Lecturer: A memory cell is a planar stack of a top electrode, a TaOx layer, an HfO₂ layer and a grounded bottom electrode. We treat it as a model system. Every parameter of the layers and of the ions is an assumed round value, so the results belong to the model and not to the real oxides.

The TaOx layer is the active layer, with thickness dₐ = 4 nm and permittivity εₐ = 25 ε₀, where ε₀ is the vacuum permittivity. The HfO₂ layer has thickness dₕ = 3 nm and permittivity εₕ = 20 ε₀, and it blocks ions. Neither layer conducts electrons, and there is no built-in voltage.

The active layer holds mobile positive ions of charge ze, with z = 2 and e the elementary charge. Their density is n = 10²¹ cm⁻³, and a fixed background neutralises them. They hop a distance ℓ = 0.5 nm over symmetric barriers of height U = 0.55 eV, with attempt frequency ν = 10¹³ s⁻¹, and they do not block one another. Ions that reach the HfO₂ collect there in a thin sheet, whose charge per area we call S. The top electrode supplies or takes up ions so that n stays uniform, and the sheet acts back on the ions through its electric field alone.

The temperature is held at T = 300 K. At time t = 0, with S = 0, the top electrode is stepped to V = 3 V and held there for tₚ = 1 µs. There are five questions.

(a) Find the field in the active layer as a function of S.
(b) Leaving out hops against the field, derive S(t) and evaluate it at the end of the pulse.
(c) Find the gain in charge from doubling the pulse length, and from raising the amplitude to 3.5 V.
(d) Bound the error made by leaving out the backward hops.
(e) Both electrodes are grounded after the pulse. Find the time in which half of the charge returns.

Student: Part (a) looks like one line. A sheet of charge changes the field by S over the permittivity, so E = E₀ − S/εₐ, with E₀ the initial field.

Lecturer: That would hold if the field in the HfO₂ stayed fixed, as it would with the electrodes disconnected. Here the voltage is fixed, and both fields change. Count fields and currents as positive from top to bottom. Call the field in the active layer E and the field in the HfO₂ Eₕ. Each is uniform, because neither layer has a net charge in its interior. The voltage drops add up to V, and Gauss's law gives the jump of the displacement at the sheet:

E dₐ + Eₕ dₕ = V,
εₕEₕ − εₐE = S.   (1)

Solve this pair for the two fields.

Student: Eliminating one and then the other, I get

E = (εₕV − dₕS)/(εₕdₐ + εₐdₕ),
Eₕ = (εₐV + dₐS)/(εₕdₐ + εₐdₕ).   (2)

So E still falls linearly with S, but the coefficient is not 1/εₐ.

Lecturer: Write the first of them as

E = E₀ − S/ε,
with E₀ = εₕV/(εₕdₐ + εₐdₕ) and ε = εₐ + εₕdₐ/dₕ.   (3)

With our data ε = 51.7 ε₀ = 4.57 × 10⁻¹⁰ F/m, and E₀ = 3.87 × 10⁸ V/m, or 3.87 MV/cm.

Student: I don't trust that ε. It is larger than the permittivity of either layer. How can a mixture exceed both of its ingredients?

Lecturer: It is not an average. Introduce the capacitances per area, Cₐ = εₐ/dₐ and Cₕ = εₕ/dₕ. Then ε/dₐ = Cₐ + Cₕ. Both electrodes are held at fixed potentials, so a charge placed between the layers sees the two capacitors in parallel. It raises the potential of the interface by S/(Cₐ + Cₕ), and dividing that by dₐ gives the loss of field, S/ε.

Equation (3) also tells us which charge removes the field altogether. Call it S∞:

S∞ = εE₀ = CₕV = 5.90 µF/cm² × 3 V = 17.7 µC/cm².   (4)

At that charge the whole voltage lies across the HfO₂.

Student: For part (b) I need the current. Why can't I use a mobility and call the layer a resistor?

Lecturer: Derive the current from the hops and see whether it is linear in E. The top of a barrier lies a distance ℓ/2 from the site. We take the field to lower the forward barrier by the work zeEℓ/2 and to raise the backward barrier by the same amount. With Arrhenius rates, and k the Boltzmann constant, an ion hops forward at the rate ν exp[−(U − zeEℓ/2)/kT] and backward at the rate ν exp[−(U + zeEℓ/2)/kT]. A plane of sites holds nℓ ions per area. The net current density between neighbouring planes is zenℓ times the difference of the rates:

J = J₀[exp(E/E₁) − exp(−E/E₁)],   (5)

where

E₁ = 2kT/(zeℓ) and J₀ = zenℓν exp(−U/kT).

With kT = 25.9 meV these come to E₁ = 5.17 × 10⁷ V/m, or 0.517 MV/cm, and J₀ = 923 A/m².

Student: And (5) is linear when E is much smaller than E₁. But here E₀/E₁ = 7.49, so the resistor is out. Is the field so strong that it wipes out the barrier?

Lecturer: The lowering is largest at the start, where it is zeE₀ℓ/2 = 0.194 eV. That is less than half of U, so a barrier remains. Now drop the backward term, as part (b) asks. What is left is the forward law,

J = J₀ exp(E/E₁).

Since n and E are uniform, J is uniform, and no charge builds up inside the layer. All of it arrives at the sheet, so dS/dt = J.

Student: Then the initial current density is Jᵢ = J₀ exp(E₀/E₁) = 165 A/cm². The pulse is short, so I multiply by tₚ and get 165 µC/cm².

Lecturer: That is 9.30 times the charge S∞ that removes the field. The current cannot stay at its initial value while it delivers that much. Put (3) into the forward law:

dS/dt = J₀ exp(E₀/E₁) exp[−S/(εE₁)].   (6)

Each additional charge εE₁ divides the current by Euler's number. Separate the variables and integrate from S = 0 at t = 0. The integral of exp[S/(εE₁)] dS equals Jᵢt, which gives

εE₁{exp[S/(εE₁)] − 1} = J₀ t exp(E₀/E₁).   (7)

Solving for S,

S(t) = εE₁ ln[1 + J₀ t exp(E₀/E₁)/(εE₁)].   (8)

It helps to name two times,

t₀ = εE₁/J₀ and τ = t₀ exp(−E₀/E₁) = εE₁/Jᵢ,

so that (8) reads S = εE₁ ln(1 + t/τ).

Student: Let me check the units as I put in the numbers. The charge scale is

εE₁ = 4.57 × 10⁻¹⁰ F/m × 5.17 × 10⁷ V/m = 0.0237 C/m²,

because a farad times a volt is a coulomb. That is 2.37 µC/cm². A charge per area divided by a current per area is a time:

t₀ = (0.0237 C/m²)/(923 A/m²) = 25.6 µs,
τ = 25.6 µs/1780 = 14.4 ns.

So tₚ/τ = 69.6, a pure number, and

S(tₚ) = 2.37 µC/cm² × ln(70.6) = 10.1 µC/cm².

Lecturer: That answers (b). It corresponds to S/(ze) = 3.14 × 10¹³ ions per cm², and it is 56.9 % of S∞. Your estimate Jᵢtₚ is the first term of the expansion of (8) for t much smaller than τ. The pulse is long compared with τ, and the estimate is too large by a factor of 16.4.

Student: Where has the voltage gone, if the active layer no longer carries its initial share?

Lecturer: Into the HfO₂. By (2), E falls from 3.87 to 1.67 MV/cm during the pulse, while Eₕ rises from 4.84 to 7.77 MV/cm. Our premise that the HfO₂ blocks ions and electrons therefore has to hold up to that last field.

Student: If nothing crosses the HfO₂, an ammeter in the lead should read zero once the voltage step is over.

Lecturer: The bottom electrode carries the charge −εₕEₕ per area, and Eₕ is changing, so charge flows in the lead. By (2), the charge per area that passes after the step is

Q = εₕdₐS/(εₕdₐ + εₐdₕ) = S Cₕ/(Cₐ + Cₕ).

At the end of the pulse that is 5.20 µC/cm², a fraction 0.516 of S. To infer S from the integrated current, you divide by that fraction.

Student: I object to calling this self-limiting. A logarithm grows without bound.

Lecturer: What (8) limits is the rate of growth. Differentiate it:

J(t) = εE₁/(t + τ).   (9)

For t much larger than τ the forward-law current (9) tends to εE₁/t, which contains neither J₀ nor the voltage. At the end of our pulse J = 2.33 A/cm², lower than Jᵢ by a factor of 70.6. Now try the first half of (c).

Student: Doubling the pulse adds

S(2tₚ) − S(tₚ) = εE₁ ln[(τ + 2tₚ)/(τ + tₚ)] = 1.62 µC/cm².

That is a gain of 16.1 % for twice the time. The ratio in the logarithm is below 2, so no doubling can add more than εE₁ ln 2 = 1.64 µC/cm². In the same way a tenfold longer pulse adds less than εE₁ ln 10 = 5.45 µC/cm². But the voltage sits in an exponent, so raising it should increase the charge exponentially.

Lecturer: It increases the initial current exponentially. At 3.5 V the initial field is 4.52 MV/cm, the barrier lowering is still less than half of U, and Jᵢ is larger by a factor of 3.48. Then τ shrinks to 4.12 ns. But that exponential stands inside the logarithm, and (8) gives S(tₚ) = 13.0 µC/cm², a gain of 29.1 %.

For the general rule, use εE₀ = CₕV and differentiate (8) at fixed t:

∂S/∂V = Cₕ t/(t + τ).   (10)

For t much larger than τ the charge is linear in the voltage, with the capacitance of the HfO₂ as its slope. That slope predicts a gain of 2.95 µC/cm² for our change of amplitude, against 2.93 µC/cm² from (8) itself.

Student: Why should the slope belong to the layer in which no ion moves?

Lecturer: Look at the field that is left in the active layer. Define y = exp(−E/E₁), with initial value y₀ = exp(−E₀/E₁). By (3),

S = εE₁ ln(y/y₀).   (11)

Compare this with (8), and use τ = t₀y₀. You find

y = y₀ + t/t₀.   (12)

Once t/t₀ is much larger than y₀, the field approaches E₁ ln(t₀/t) from below, whatever its initial value. For our pulse length that is 1.677 MV/cm. The two amplitudes leave 1.670 and 1.675 MV/cm. The active layer ends with nearly the same voltage in both cases, so nearly all of the extra voltage falls across the HfO₂, and the sheet supplies the charge for it.

Student: Then suppose I insist on twice the charge at the original amplitude. Doubling the logarithm means squaring its argument, so I need 1 + t/τ = (1 + tₚ/τ)². That gives t = tₚ(2 + tₚ/τ) = 71.6 µs. It is slow, but it works.

Lecturer: Twice the charge is 20.1 µC/cm². Compare it with (4).

Student: It exceeds S∞. The field would have reversed, and the ions would still be running forward against it. So (8) is wrong.

Lecturer: You have used it outside its premise. The forward law gives a current J₀ at zero field, where the two terms of (5) cancel. The ratio of the backward to the forward term is exp(−2E/E₁) = y², so dropping the backward term requires y² to be much smaller than 1. By (12), y reaches 1 at t = t₀ − τ, and your pulse is longer than that.

Student: Then I want to see part (d) before I believe the answer to (b). The field has lost more than half of its value by the end of even the short pulse.

Lecturer: Keep both terms, and call (5) the two-way law. In terms of y it reads J = J₀(1/y − y). Relation (11) came from electrostatics, so it still holds, and its derivative is dS/dt = (εE₁/y) dy/dt. Equating the two expressions gives

dy/dt = (1 − y²)/t₀.   (13)

Without the term y² you recover (12). With it, the integral of dy/(1 − y²) is artanh y, so

y = tanh(t/t₀ + artanh y₀),
S(t) = εE₀ + εE₁ ln tanh(t/t₀ + artanh y₀).   (14)

The hyperbolic tangent stays below 1 and tends to 1. This charge therefore stays below S∞ and tends to it, and no pulse length at this amplitude doubles our result. Here are the two solutions side by side, in µC/cm²:

t = 0.01 µs: forward law 1.250, two-way law 1.250
t = 0.1 µs: forward law 4.907, two-way law 4.907
t = 1 µs: forward law 10.070, two-way law 10.068
t = 10 µs: forward law 15.49, two-way law 15.37
t = 100 µs: forward law 20.93, two-way law 17.71

In the last row the forward law has overshot S∞, while the two-way law has come within a tenth of a percent of it.

The sheet charge S is plotted for both laws against time on a logarithmic axis, at V = 3 V and T = 300 K. Well above τ = 14.4 ns the two curves follow the same nearly straight line, and our pulse ends on that stretch. They part as t approaches t₀ = 25.6 µs: the two-way law levels off at S∞ = 17.7 µC/cm², while the forward law climbs through it.

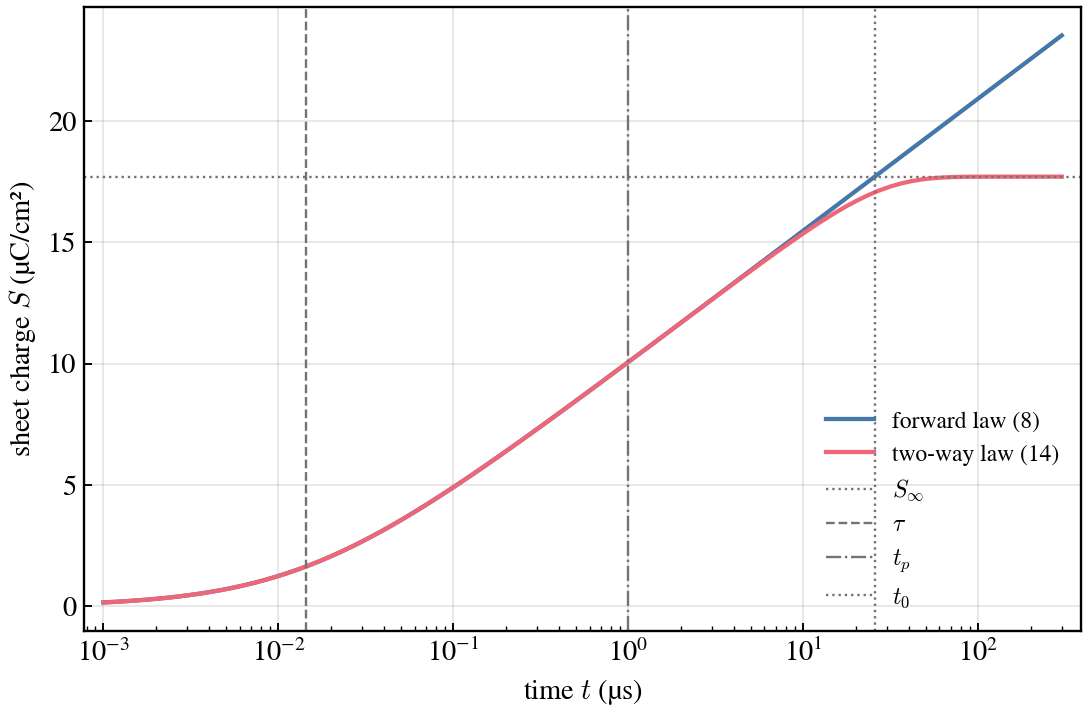

Student: That is a comparison for one set of numbers. Can I bound the error from the forward solution alone?

Lecturer: Yes. Let Y = y₀ + t/t₀ be the forward value at the time of interest, and suppose Y < 1. By (13) the two-way y grows no faster than 1/t₀, so it stays at or below Y up to that time. Its rate of growth is then at least (1 − Y²)/t₀ throughout. Hence it ends between (1 − Y²)Y and Y. Put both limits into (11):

0 ≤ S(forward) − S(two-way) ≤ −εE₁ ln(1 − Y²).   (15)

At the end of our pulse Y = 0.0396 and Y² = 0.00157. The bound is 0.00371 µC/cm². The actual difference between (8) and (14) is 0.00123 µC/cm², or 0.012 % of the charge.

Student: So (8) needs Y² much smaller than 1. That takes an initial field of several times E₁ and a time well below t₀. And it looks like a pure logarithm when the time is also well above τ.

Lecturer: Yes, and the ratio of those two times is t₀/τ = exp(E₀/E₁). Our window runs from 14.4 ns to 25.6 µs, and the pulse ends more than a factor of ten from either edge. The other premises are those of the problem: fixed voltage and temperature, uniform ion density, constant permittivities and no electronic current.

Student: That leaves (e). With the voltage off there is nothing to drive the ions, so I would say the charge stays.

Lecturer: Set V = 0 in (3). Then E₀ vanishes, but E = −S/ε does not. Starting from the two-way charge, the field is −2.20 MV/cm, and it drives the ions back. The field that slowed the writing now undoes it.

Its magnitude falls towards zero as the sheet empties, so keep both terms of (5). Define w = exp[−S/(εE₁)]. The current is then dS/dt = −J₀(1/w − w), while the definition gives dS/dt = −(εE₁/w) dw/dt. Therefore

dw/dt = (1 − w²)/t₀,

which has the form of (13). Let s = S/(εE₁) at the end of the pulse; here s = 4.26. Halving the charge takes w from exp(−s) to exp(−s/2), and the time required is

t½ = t₀[artanh exp(−s/2) − artanh exp(−s)].   (16)

In numbers,

t½ = 25.6 µs × (0.120 − 0.0142) = 2.70 µs.

Student: So this model loses half of its charge in 2.7 times the pulse length. I would raise the barrier U to make it last.

Lecturer: The barrier enters through J₀, and so through t₀, and nowhere else. By (14), the time to write a given charge at a given voltage is proportional to t₀. By (16), so is the time to lose half of it. A higher barrier stretches both by the same factor and leaves their ratio unchanged.

Student: Then the voltage can change that ratio, because (16) does not contain the voltage once the charge is given.

Lecturer: Right. By (7), the time to write a given charge under the forward law is proportional to exp(−E₀/E₁). At 3.5 V the charge of part (b) is written in 287 ns instead of 1 µs, and it still takes 2.70 µs to lose half of it. For times well above τ and well below t₀, the amplitude changes the charge at a fixed time nearly linearly, by (10), and it changes the time for a fixed charge exponentially, by (7).